# Quadratic rate profile from pressure tilt and speed mismatch

**The line under comment.** A wafer of radius $R$ turns at angular rate $\omega_w$ on a pad that turns at $\omega_p$. The two axes are parallel and a distance $C$ apart. The pressure on the wafer is $p=p_0(1+ax/R)$, with $x$ counted from the wafer centre along the platen radius. Preston removal, averaged over the wafer's rotation, then has the profile

$$\frac{h(r)}{h(0)}=1+\frac{a\,d\,r^2}{2R}+\frac{d^2r^2}{4},\qquad d=\frac{\omega_p-\omega_w}{\omega_pC},$$

to second order in $dr$.

**Premises and conventions.**

- The origin is the wafer centre. The $x$ axis points away from the platen axis, which stands at $x=-C$; the $y$ axis is perpendicular to it in the pad plane.
- Both rates are constant and counted positive in the same sense of rotation, with $\omega_p>0$ and $\omega_w\neq0$.
- The pressure pattern stands still in the laboratory, and $|a|\le1$, so that the pressure is nowhere negative.
- The removal rate is $Kpv$ (Preston's law), with $v$ the magnitude of the relative velocity and $K$ the same at all places and times. The pad touches the whole wafer.
- Short forms: $\rho=r/R$, $\varepsilon=dr$, $\delta=dR$, so that $\varepsilon=\delta\rho$. Angle brackets denote the mean over a full turn of the angle $\varphi$.

## Comment 1, on the length $1/d$

**Problem 1.** Find the relative speed of pad and wafer at the point $(x,y)$, and give $1/d$ a geometrical meaning.

**Solution.** Seen from the platen axis, the point lies at $(C+x,\,y)$. The pad there moves with velocity $\omega_p(-y,\;C+x)$. The wafer turns about its own centre and moves with $\omega_w(-y,\;x)$. The difference is

$$\mathbf u=\bigl(-(\omega_p-\omega_w)y,\;\omega_pC+(\omega_p-\omega_w)x\bigr)=\omega_pC\,(-dy,\;1+dx).$$

Its magnitude is $v=\omega_pC\,s$, with

$$s=\sqrt{(1+dx)^2+d^2y^2}=\sqrt{1+2dx+d^2r^2}.$$

For $d\neq0$ the same speed can be written

$$v=|\omega_p-\omega_w|\,\sqrt{(x+1/d)^2+y^2}.$$

The relative motion is therefore a rotation at the rate $\omega_p-\omega_w$ about the point $x=-1/d$, $y=0$, where pad and wafer move together. As the two rates approach each other, this point moves off to infinity. At $d=0$ the rotation has become a translation, and every point of the wafer has the speed $\omega_pC$.

## Comment 2, on "averaged over the wafer's rotation"

**Problem 2.** Turn the removal at a fixed point of the wafer into an average over an angle. What changes if the polish stops within a turn, or if the wafer doesn't turn?

**Solution.** A point of the wafer with polar coordinates $(r,\theta)$ at time zero stands at the laboratory angle $\varphi=\theta+\omega_wt$, so $x=r\cos\varphi$ and $y=r\sin\varphi$. Its radius stays fixed while its pressure and its speed change. Over a time $T$ that holds a whole number of turns, each angle is visited equally long, and

$$h=K\int_0^T p\,v\,dt=Kp_0\omega_pC\,T\;F(r),$$

$$F(r)=\frac1{2\pi}\int_0^{2\pi}(1+a\rho\cos\varphi)\sqrt{1+2\varepsilon\cos\varphi+\varepsilon^2}\;d\varphi .$$

The starting angle $\theta$ has dropped out, because the integrand is periodic and the integral covers whole periods. At the centre $F(0)=1$, so $h(r)/h(0)=F(r)$. The factors $K$, $p_0$ and $T$ cancel in this ratio.

If the polish stops after $N$ whole turns and a part of the next, the removal lies between that of $N$ turns and that of $N+1$ turns, since the integrand is nowhere negative. The excess over $N$ turns is thus at most the fraction $1/N$ of their removal.

If $\omega_w=0$, the formula for $d$ still gives a value, $1/C$, but $\varphi$ stays at $\theta$. The removal is then proportional to $(1+a\rho\cos\theta)\,s(\theta)$, which depends on the angle, and $F$ doesn't describe it. This is why $\omega_w\neq0$ stands among the premises.

## Comment 3, on the factor 1/4

**Problem 3.** Expand $s$ to second order in $\varepsilon$ and average it. Why is the coefficient of $\varepsilon^2$ one quarter, although half of the $\varepsilon^2$ under the root would suggest one half?

**Solution.** Put $w=2\varepsilon\cos\varphi+\varepsilon^2$ and use $\sqrt{1+w}=1+w/2-w^2/8+\dots$. The term $w^2$ contains $4\varepsilon^2\cos^2\varphi$, which is of the same order as the $\varepsilon^2$ in $w$ and has to be kept:

$$s=1+\varepsilon\cos\varphi+\frac{\varepsilon^2}{2}-\frac{\varepsilon^2\cos^2\varphi}{2}+O(\varepsilon^3)
=1+\varepsilon\cos\varphi+\frac{\varepsilon^2}{2}\sin^2\varphi+O(\varepsilon^3).$$

With $\langle\cos\varphi\rangle=0$ and $\langle\sin^2\varphi\rangle=1/2$,

$$\langle s\rangle=1+\frac{\varepsilon^2}{4}+O(\varepsilon^3).$$

Without the term from $w^2$ the coefficient would come out as one half, twice its value.

The form with $\sin^2\varphi$ also shows where the growth comes from. The component of $\mathbf u$ along $y$ is $\omega_pC(1+\varepsilon\cos\varphi)$, whose mean is the same at all radii. The component along $x$ has the size $\omega_pC|\varepsilon\sin\varphi|$. It lengthens the velocity vector whichever sign it has, so its effect survives the average.

## Comment 4, on the product $a\,d$

**Problem 4.** The mean pressure at each radius is $p_0$. Show that the tilt nevertheless changes the removal, and find by how much to second order in $\varepsilon$.

**Solution.** Preston's law averages a product, and the mean of a product is the product of the means plus the covariance:

$$F=\langle 1+a\rho\cos\varphi\rangle\langle s\rangle+a\rho\,\langle s\cos\varphi\rangle=\langle s\rangle+a\rho\,\langle s\cos\varphi\rangle .$$

The expansion of Problem 3 gives

$$\langle s\cos\varphi\rangle=\langle\cos\varphi\rangle+\varepsilon\langle\cos^2\varphi\rangle+\frac{\varepsilon^2}{2}\langle\sin^2\varphi\cos\varphi\rangle+O(\varepsilon^3)=\frac{\varepsilon}{2}+O(\varepsilon^3).$$

The mean of $\sin^2\varphi\cos\varphi$ vanishes, since the function changes sign under $\varphi\to\pi-\varphi$. Together,

$$F=1+\frac{a\rho\,\varepsilon}{2}+\frac{\varepsilon^2}{4}+O(\varepsilon^3)=1+\frac{a\,d\,r^2}{2R}+\frac{d^2r^2}{4}+O(\varepsilon^3),$$

which is the line under comment.

For $a>0$ and $d>0$, a point of the wafer meets the higher pressure on the outer side of its circle, where to first order the relative speed is higher too. The gain there exceeds the loss on the inner side. If $d$ changes sign, high pressure meets low speed, and the covariance is negative.

## Comment 5, on "along the platen radius"

**Problem 5.** What does a tilt along $y$ contribute? What happens if the tilt turns with the wafer?

**Solution.** Let the pressure be $p_0[1+(ax+by)/R]$. The added term contributes $b\rho\,\langle s\sin\varphi\rangle$ to $F$. The speed factor $s$ contains $\varphi$ through $\cos\varphi$ and is even in $\varphi$, while $\sin\varphi$ is odd. The mean is zero, to all orders in $\varepsilon$. For a tilt of amplitude $A$ whose direction makes the angle $\beta$ with the platen radius, the coefficient in the profile is therefore $a=A\cos\beta$.

Now let the tilt be fixed to the wafer, with pressure $p_0(1+a\rho\cos\theta)$ at the material angle $\theta$. A point then keeps its pressure during the whole turn, and the pressure can be taken out of the average:

$$\frac{h(r,\theta)}{h(0)}=(1+a\rho\cos\theta)\,\langle s\rangle .$$

The wafer becomes lopsided in first order of $a$. The mean of this removal over $\theta$ is $\langle s\rangle=1+\varepsilon^2/4+O(\varepsilon^3)$, without a term in $a\,d$. The product $a\,d$ thus belongs to a tilt that stands still while the wafer turns through it.

## Comment 6, on "to second order"

**Problem 6.** The tilt term is of first order in $\varepsilon$ and the other one of second order, yet both grow as $r^2$. Find the next terms and the condition under which the series converges.

**Solution.** Write the speed factor as a modulus, $s=|1+\varepsilon e^{i\varphi}|$. For $|\varepsilon|<1$ the numbers $1+\varepsilon e^{\pm i\varphi}$ have positive real parts, their principal square roots are complex conjugates, and

$$s=(1+\varepsilon e^{i\varphi})^{1/2}(1+\varepsilon e^{-i\varphi})^{1/2}=\sum_{m,n\ge0}b_mb_n\,\varepsilon^{m+n}e^{i(m-n)\varphi}.$$

Here $b_n$ are the binomial coefficients of the power $1/2$:

$$b_0=1,\quad b_1=\tfrac12,\quad b_2=-\tfrac18,\quad b_3=\tfrac1{16}.$$

Both binomial series converge absolutely for $|\varepsilon|<1$, so they may be multiplied and averaged term by term. The mean of $s$ picks $m=n$. The mean of $s\cos\varphi$ picks $m-n=\pm1$, each with weight one half:

$$\langle s\rangle=\sum_n b_n^2\,\varepsilon^{2n}=1+\frac{\varepsilon^2}{4}+\frac{\varepsilon^4}{64}+\dots,$$

$$\langle s\cos\varphi\rangle=\sum_n b_nb_{n+1}\,\varepsilon^{2n+1}=\frac{\varepsilon}{2}-\frac{\varepsilon^3}{16}+\dots$$

With $\varepsilon=\delta\rho$ the profile becomes a series in $\rho^2$:

$$F=1+\Bigl(\frac{a\delta}{2}+\frac{\delta^2}{4}\Bigr)\rho^2+\Bigl(\frac{\delta^4}{64}-\frac{a\delta^3}{16}\Bigr)\rho^4+O(\rho^6).$$

The extra factor $\rho$ of the tilt raises each odd power of $\varepsilon$ to an even power of the radius. The terms kept are therefore the complete coefficient of $r^2$, and the first term left out grows as $r^4$.

The series converges on the whole wafer if $|\delta|<1$, that is, if

$$|\omega_p-\omega_w|\,R<\omega_pC .$$

By Problem 1, this says that the point of common motion at distance $1/|d|$ lies outside the wafer.

## Comment 7, on the sign of the profile

**Problem 7.** For a given tilt $a>0$, which wafer rates make the edge polish faster than the centre, which make it slower, and which make the quadratic profile flat?

**Solution.** Let $q$ be the quadratic part at the edge, $\rho=1$. Completing the square gives

$$q=\frac{a\delta}{2}+\frac{\delta^2}{4}=\frac{\delta(\delta+2a)}{4}=\frac{(\delta+a)^2-a^2}{4}.$$

The definition of $d$ gives the wafer rate that belongs to a chosen $\delta$:

$$\omega_w=\omega_p\Bigl(1-\delta\,\frac CR\Bigr).$$

Four cases follow.

- **Matched rates**, $\delta=0$, $\omega_w=\omega_p$. Here $s=1$ at every angle, so $F=1$ without any expansion. The tilt averages out completely.
- **Slow edge**, $-2a<\delta<0$. The wafer turns faster than the platen, and $q<0$. The lowest value is $q=-a^2/4$ at $\delta=-a$, where $\omega_w=\omega_p(1+aC/R)$.
- **Second flat point**, $\delta=-2a$, where $\omega_w=\omega_p(1+2aC/R)$. The two quadratic terms cancel. By Problem 6, the coefficient of $\rho^4$ is then $16a^4/64+8a^4/16=3a^4/4$. This flatness is one of second order, unlike that of matched rates.
- **Fast edge**, $\delta>0$ or $\delta<-2a$. Both factors of $\delta(\delta+2a)$ have the same sign, and $q>0$.

For $a<0$ the same formulas hold, with the slow edge at $0<\delta<2|a|$. Without tilt the quadratic part is $\delta^2/4$, which is not negative for any choice of rates. Within the quadratic profile, a slow edge thus requires a tilt.

## Comment 8, on one number for the whole wafer

**Problem 8.** Find the mean of $1+q\rho^2$ over the wafer's area and its standard deviation.

**Solution.** The area element is $2\pi r\,dr=\pi R^2\,d(\rho^2)$. Hence $\rho^2$ is spread evenly between 0 and 1, with mean $1/2$ and variance $1/3-1/4=1/12$. The profile has the mean $1+q/2$ and the standard deviation $|q|/\sqrt{12}$. The relative nonuniformity is

$$\sigma_{\rm rel}=\frac{|q|}{\sqrt{12}\,(1+q/2)} .$$

## Comment 9, on a tilted tungsten polish

**Problem 9.** A tungsten film on a 200 mm wafer is polished under a pressure tilt of 10 percent: the pressure at the rim is higher than $p_0$ by this fraction on the outer side and lower by it on the inner side. Take as assumed machine parameters a centre offset of 150 mm, a platen rate of 10 rad/s and a wafer rate of 8 rad/s, and as an assumed removal at the centre 400 nm. The polish lasts a whole number of wafer turns. Find the profile and its nonuniformity, reverse the tilt, and find the wafer rates for the slowest edge and for the second flat point.

**Solution.** The metal enters through $K$, which cancels in $h(r)/h(0)$, so the profile needs no material constant of tungsten. The mismatch is

$$d=\frac{\omega_p-\omega_w}{\omega_pC},$$

which gives $d=$ 1.33 m⁻¹. With $R=$ 100 mm this makes $\delta=$ 0.133. It is smaller than 1, so the series of Problem 6 converges up to the edge.

At the edge the tilt term $a\delta/2$ is 0.00667 and the mismatch term $\delta^2/4$ is 0.00444. Their sum is $q=$ 0.0111. The edge loses more than the centre by

$$h(R)-h(0)=q\,h(0),$$

which is 4.44 nm. The relative nonuniformity over the area is 0.319 percent.

Reversing the tilt changes the sign of the first term and leaves the second. The sum becomes −0.00222, and the edge now loses 0.889 nm less than the centre. The same two rates thus give a fast edge with one tilt and a slow edge with the other.

At which wafer rates is the edge fast, and at which is it slow? The plot shows the quadratic result $q$ against $\omega_w$ for the tilts $a=\pm$0.1 and for no tilt, with $\omega_p=$ 10 rad/s, $C=$ 150 mm and $R=$ 100 mm held fixed. All three curves meet at zero at matched rates; from there the curve for $a>0$ dips below zero towards faster wafer rates and the one for $a<0$ towards slower ones, while the curve without tilt never becomes negative.

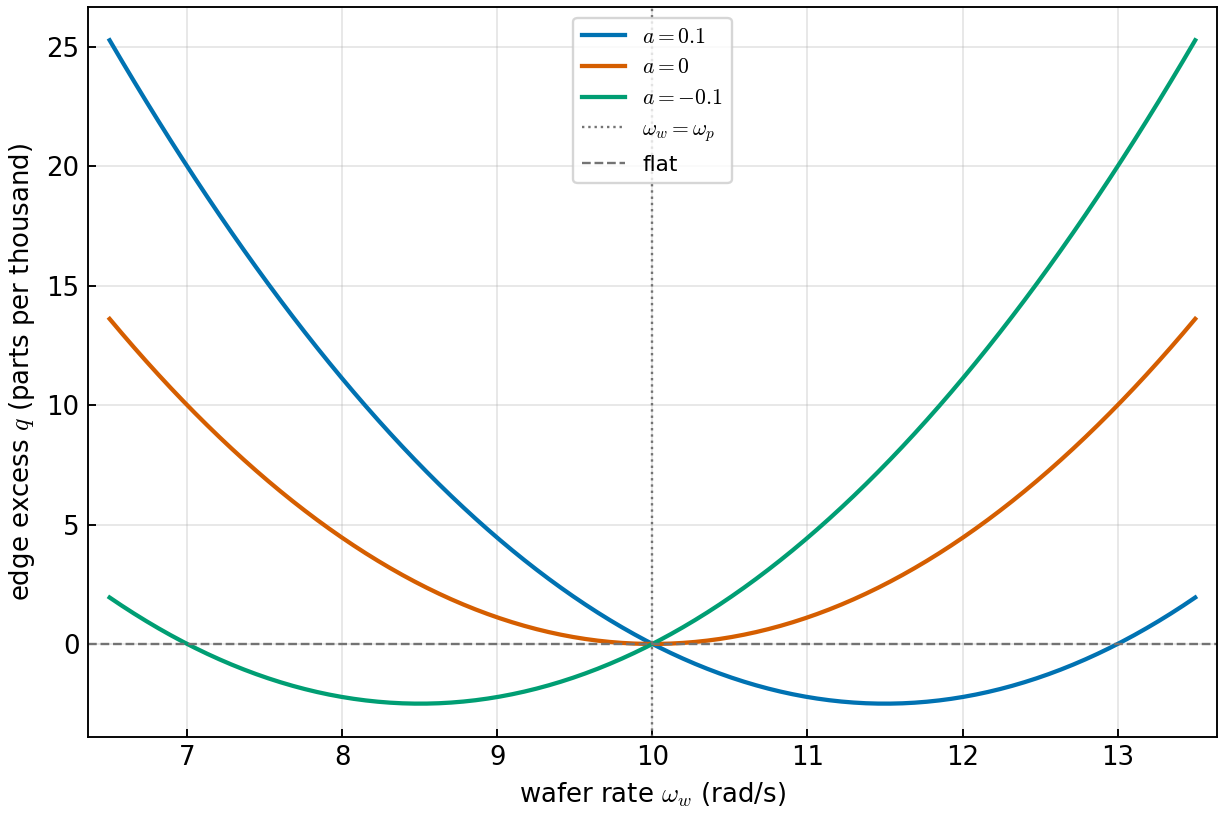

For the original tilt, Problem 7 puts the slowest edge at $\omega_w=\omega_p(1+aC/R)$, which is 11.5 rad/s, and the second flat point at $\omega_w=\omega_p(1+2aC/R)$, which is 13 rad/s. The table compares the quadratic result at the edge with the integral for $F$ of Problem 2, evaluated numerically without expansion. All entries but the rates are in parts per thousand of the removal at the centre.

| $\omega_w$ (rad/s) | tilt term | mismatch term | $q$ | $F(R)-1$ |
|---|---|---|---|---|
| 8 | 6.67 | 4.44 | 11.11 | 11.10 |
| 11.5 | −5 | 2.50 | −2.500 | −2.492 |
| 13 | −10 | 10 | 0 | 0.0755 |

At the second flat point the remaining difference between edge and centre is 0.0302 nm. The term $3a^4/4$ of Problem 7 predicts 0.0300 nm. At matched rates, $\omega_w=\omega_p$, the difference is zero for either sign of the tilt.

These depths belong to the model with its assumed offset, rates and central removal. For another central removal they scale in proportion to $h(0)$, while the fractions in the table stay as they are.